# Cancelling step kinetics in a phase-field model of step flow

I want a diffuse step that behaves as a step in local equilibrium with its adatoms, even though the phase field has a finite relaxation time. I derive the boundary condition seen by the terraces through first order in the step width, then choose the relaxation time that removes the kinetic term.

## Premises and conventions

I take a straight step at $x=X(t)$ moving toward $+x$ with velocity $V$. The terrace behind it, with $\phi=+1$, is one layer higher than the terrace ahead, with $\phi=-1$. Adatoms have the same diffusivity $D$ on both terraces. There is no desorption and no island nucleation.

Let $u=(c-c_{\rm eq})/c_s$, where $c$ is the adatom density, $c_{\rm eq}$ its constant equilibrium value at a straight step, and $c_s$ the areal density of atoms in one layer. The deposition rate $f$ is in layers per unit time. The model is

$$\tau\,\partial_t\phi=W^2\partial_x^2\phi+\phi-\phi^3+\lambda u\,g(\phi),\qquad g(\phi)=(1-\phi^2)^2,$$

$$\partial_t u=D\,\partial_x^2u-\tfrac12\partial_t\phi+f .$$

Here $\tau$ is the relaxation time, $W$ the width parameter and $\lambda>0$ the dimensionless coupling. Since the local layer height is $(1+\phi)/2$, the second equation conserves deposited atoms: adatoms disappear at the rate at which the layer grows. Also, $g(\pm1)=0$, so $\phi=\pm1$ solves the first equation on the terraces for any $u$.

Let $\ell$ be the terrace length and define

$$\varepsilon=\frac W\ell,\qquad v=\frac{V\ell}{D},\qquad \alpha=\frac{\tau D}{W^2}.$$

I let $\varepsilon\to0$ with $v$, $\alpha$, $\lambda$ and $f\ell^2/D$ fixed, take outer time variations on the scale $\ell^2/D$, and assume that matched expansions in powers of $\varepsilon$ exist.

The target is the coefficient $\beta$ in $u_i=\beta V$, where $u_i$ is the terrace solution extrapolated to the step. With this convention, $\beta$ is a kinetic resistance, and $\beta=0$ is the fast-attachment limit.

## Inner equations

Put $\xi=(x-X)/W$ and $s=Dt/\ell^2$; primes denote $d/d\xi$. In the moving frame the equations become

$$\varepsilon^2\alpha\,\partial_s\phi-\varepsilon\alpha v\,\phi'=\phi''+\phi-\phi^3+\lambda u\,g(\phi),$$

$$\varepsilon^2\partial_su-\varepsilon v\,u'=u''+\frac{\varepsilon v}{2}\phi'-\frac{\varepsilon^2}{2}\partial_s\phi+\varepsilon^2\frac{f\ell^2}{D}.$$

I expand $\phi=\phi_0+\varepsilon\phi_1+\dots$ and $u=u_0+\varepsilon u_1+\dots$.

**Order zero.** The diffusion equation gives $u_0''=0$. A linear part would not match a finite terrace solution, so $u_0$ is constant. I multiply the phase equation by $\phi_0'$ and integrate across the step. The terms without $u_0$ integrate to zero because the two wells have equal depth. What remains is

$$\lambda u_0\int_{1}^{-1}g(\phi)\,d\phi=-\frac{16}{15}\lambda u_0=0 .$$

Thus $u_0=0$. With the step position fixed by $\phi_0(0)=0$, the profile is

$$\phi_0=-\tanh\frac{\xi}{\sqrt2}.$$

**Order one, adatoms.** Since $u_0'=0$, the advective term drops out and

$$u_1''=-\frac v2\phi_0'.$$

Two integrations give, with constants $A$ and $B$,

$$u_1'=A+\frac v2\tanh\frac{\xi}{\sqrt2},\qquad
u_1=B+A\xi+\frac{v}{\sqrt2}\ln\cosh\frac{\xi}{\sqrt2}.$$

**Order one, phase field.** Because $u_0=0$, no derivative of $g$ enters:

$$\mathcal L\phi_1\equiv\phi_1''+(1-3\phi_0^2)\phi_1=-\alpha v\,\phi_0'-\lambda u_1g(\phi_0).$$

Differentiating the equation for $\phi_0$ shows that $\mathcal L\phi_0'=0$. I multiply the equation for $\phi_1$ by $\phi_0'$ and integrate by parts twice. The boundary terms vanish because $\phi_0'$ decays exponentially and $\phi_1$ matches to zero on the terraces. The left side is therefore zero, which leaves

$$\lambda\int_{-\infty}^{\infty}u_1\,g(\phi_0)(-\phi_0')\,d\xi=\alpha v I,\qquad
I=\int_{-\infty}^{\infty}(\phi_0')^2d\xi=\frac{2\sqrt2}{3}.$$

The weight $g(\phi_0)(-\phi_0')$ is even in $\xi$. The term $A\xi$ is odd and drops out, so the mean adatom gradient does not affect this condition. With

$$J=\int_{-1}^{1}(1-\eta^2)^2d\eta=\frac{16}{15},\qquad
M=-\frac12\int_{-1}^{1}(1-\eta^2)^2\ln(1-\eta^2)\,d\eta,$$

where $\eta=\tanh(\xi/\sqrt2)$ and $\ln\cosh(\xi/\sqrt2)=-\frac12\ln(1-\eta^2)$, it reads

$$BJ+\frac{v}{\sqrt2}M=\frac{\alpha vI}{\lambda}.$$

## What the terraces see

For $|\xi|\to\infty$, $\ln\cosh(\xi/\sqrt2)\to|\xi|/\sqrt2-\ln2$. Hence

$$u_1\to\left(B-\frac{v\ln2}{\sqrt2}\right)+\left(A\pm\frac v2\right)\xi ,$$

with the upper sign ahead of the step. The terrace solution, expanded near the step, must have the same constant and slope. Two conditions follow at leading nonvanishing order:

- The slopes differ by $v$, which in physical units is $V=D(\partial_xu|_+-\partial_xu|_-)$. This is conservation of adatoms at the step.
- The intercept is the same on both sides, $u_i=\varepsilon(B-v\ln2/\sqrt2)$.

The constant $B$ is the value of $u_1$ at the step centre, whereas the terraces respond to the intercept. Eliminating $B$ gives

$$u_i=\varepsilon v\left[\frac{\alpha I}{\lambda J}-\frac{M+J\ln2}{\sqrt2\,J}\right].$$

To evaluate $M$, I split $\ln(1-\eta^2)=\ln(1+\eta)+\ln(1-\eta)$. Both parts contribute equally by symmetry. With $1+\eta=2y$,

$$M=-32\int_0^1y^2(1-y)^2(\ln2+\ln y)\,dy .$$

The $\ln2$ part is $-J\ln2$. Using $\int_0^1y^n\ln y\,dy=-1/(n+1)^2$ for the rest,

$$M+J\ln2=32\left(\frac19-\frac18+\frac1{25}\right)=\frac{188}{225}.$$

So the logarithm cancels, and $(M+J\ln2)/J=47/60$. Since $\varepsilon v=WV/D$ and $I/J=5\sqrt2/8$, I obtain

$$u_i=\beta V+O(\varepsilon^2),\qquad
\boxed{\beta=a_1\left[\frac{\tau}{\lambda W}-K\frac WD\right]},$$

$$a_1=\frac IJ=\frac{5\sqrt2}{8},\qquad
K=\frac{M+J\ln2}{\sqrt2\,I}=\frac{47}{75}.$$

Numerically, $a_1=$ 0.8839 and $K=$ 0.6267. Both follow from integrals over the static profile.

The first term is the resistance due to phase-field relaxation. The second comes from the variation of $u$ inside the step. They cancel when

$$\boxed{\tau=\tau_*=K\frac{\lambda W^2}{D}}.$$

Then $u_i=O(\varepsilon^2)$: local equilibrium holds through first order in $W$. A larger $\tau$ gives $\beta>0$, and a smaller one gives $\beta<0$. This choice corresponds to $\alpha=K\lambda$, which stays fixed as $\varepsilon\to0$, as the expansion requires.

The inner solution $u_1/v$ is compared with the terrace solution extrapolated to the step, for $\tau=\tau_*$ and $\tau=2\tau_*$, with the mean gradient $A$ set to zero. At $\tau=\tau_*$ the extrapolations from both sides meet at zero, although the inner solution itself is 0.490 at the step centre. Doubling $\tau$ leaves the shapes unchanged and raises both by 0.554, which is the spurious intercept that the terraces see.

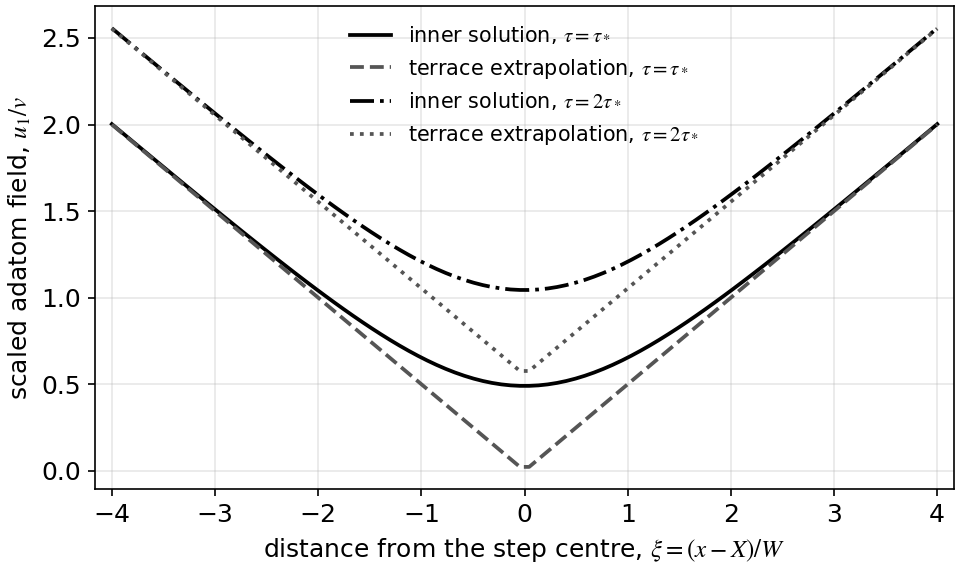

## Illustration: Si(111) step flow at 1200 K

I use a model of Si(111) step flow with fast attachment, so the target is $\beta=0$. The temperature is 1200 K, the deposition rate is 0.1 layers per second and the terrace length is 200 nm. I assume $D=D_0\exp(-E_d/k_BT)$ with assumed values $D_0=$ 10⁻³ cm²/s and $E_d=$ 1.0 eV. The assumed phase-field parameters are $W=$ 5 nm and $\lambda=$ 2. The results below belong to this model.

The diffusivity is 6.31 × 10⁻⁸ cm²/s and $\varepsilon=$ 0.0250. The cancellation condition gives

$\tau_*=$ 4.96 × 10⁻⁶ s.

To see what this choice removes, I apply the derived step conditions to an equidistant train in steady motion. On the terrace between a step at $x=0$ and the next at $x=\ell$, in the frame of the steps,

$$D u_{xx}+Vu_x+f=0,\qquad u(0)=u(\ell)=u_i .$$

Integrating over the terrace and using adatom conservation at the step gives $V=f\ell$, here 20 nm/s. With $P=f\ell^2/D$, the solution is

$$u=u_i-\frac x\ell+\frac{1-e^{-Px/\ell}}{1-e^{-P}},\qquad
u(\ell/2)-u_i=\frac12\tanh\frac P4 .$$

The midpoint excess over the step value is 7.92 × 10⁻⁵. If I set $\tau=2\tau_*$ instead, the first-order formula gives $\beta=a_1KW/D$ and hence $u_i=$ 8.77 × 10⁻⁶. This spurious supersaturation at the step is 11.1 % of the midpoint excess. With $\tau=\tau_*$, the first-order contribution is zero, and the diffuse step reproduces the fast-attachment condition through order $W$.